In momentum space the position operator is a derivative, $\mathbf r=i\hbar\nabla_p$, so $\langle r^2\rangle$ measures how fast a state changes from one momentum to the next. For a spinless particle only the amplitude changes. A free Dirac electron restricted to positive energies also carries a bispinor, whose form depends on $\mathbf p$. Its upper part has weight $a^2$ and its lower part $b^2$, with $a^2+b^2=1$. What does this dependence add to the least product $\Delta r\,\Delta p$, for a packet with zero mean momentum and rms momentum $d$?

Begin with the dashed grey line in panel (b). If the bispinor were the same at all momenta, a Gaussian amplitude would give $\tfrac32\hbar$, whatever its width. No positive-energy state achieves this, but it is the level from which the costs are counted.

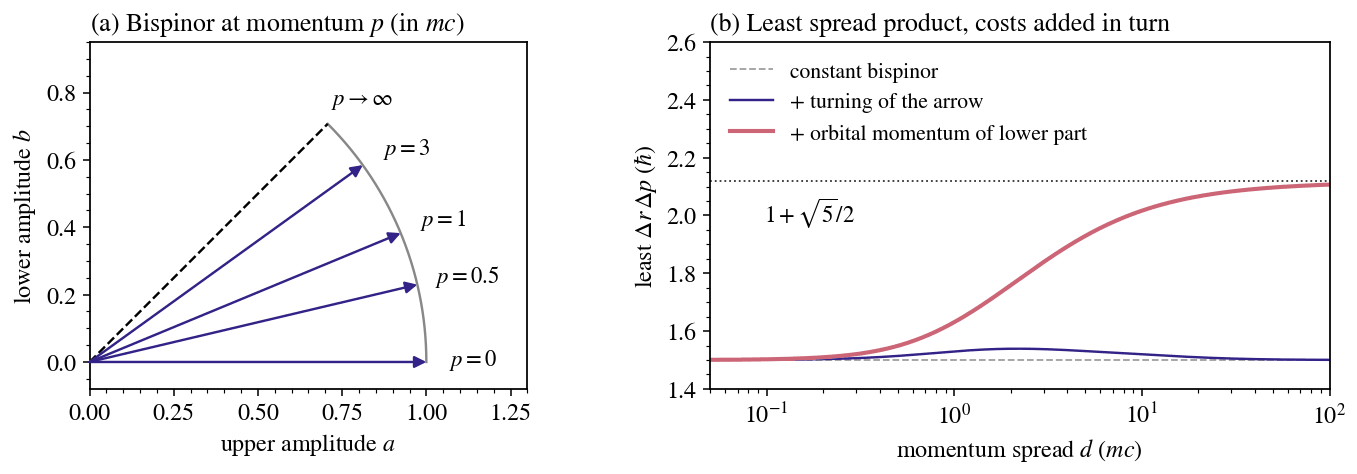

The first cost is drawn in panel (a). As $p$ grows, the arrow $(a,b)$ turns, and turning is change, so it adds to $\langle r^2\rangle$. But the whole turn is only $45^\circ$, and the arrow for $p=1$ already bisects the fan. A packet with $d\gg mc$ has most of its probability where the arrow has almost stopped. The turning term in $\langle r^2\rangle$ then falls faster than $1/d^2$, and its share of the product dies out. Hence the dark blue curve has a hump and returns to the grey line.

The second cost comes from the direction of $\mathbf p$, which panel (a) leaves out. With the upper part in an $s$ wave, the lower part contains the factor $\boldsymbol\sigma\cdot\mathbf p/p$ and is a $p$ wave, with $l(l+1)=2$. It changes around each sphere of constant $p$, however large the sphere. From the top of the blue hump, go straight up to the salmon curve: the climb is several times the height of the hump itself.

Panel (a) also tells where the climb must end. Read the height of the dashed line's tip and square it; this is the lower part's share of the norm at high momentum. Weighted with this share, the mean centrifugal coefficient is $2b^2=1$. Now recall the oscillator ground state for orbital number $l$, whose spread product is $(l+\tfrac32)\hbar$. The same radial problem with a coefficient of 1 requires a number $s$ with

$$s(s+1)=1,\qquad s=\frac{\sqrt5-1}{2},\qquad \frac{\Delta r\,\Delta p}{\hbar}\to s+\frac32=1+\frac{\sqrt5}{2}.$$

This is the dotted line. Its irrational height records an equal mixture of $l=0$ and $l=1$, which no single integer can represent.

The rise belongs to the position operator used here, which acts on all four components. The Newton–Wigner position differentiates only the two-component amplitude, and its least product stays at $\tfrac32\hbar$ for every $d$.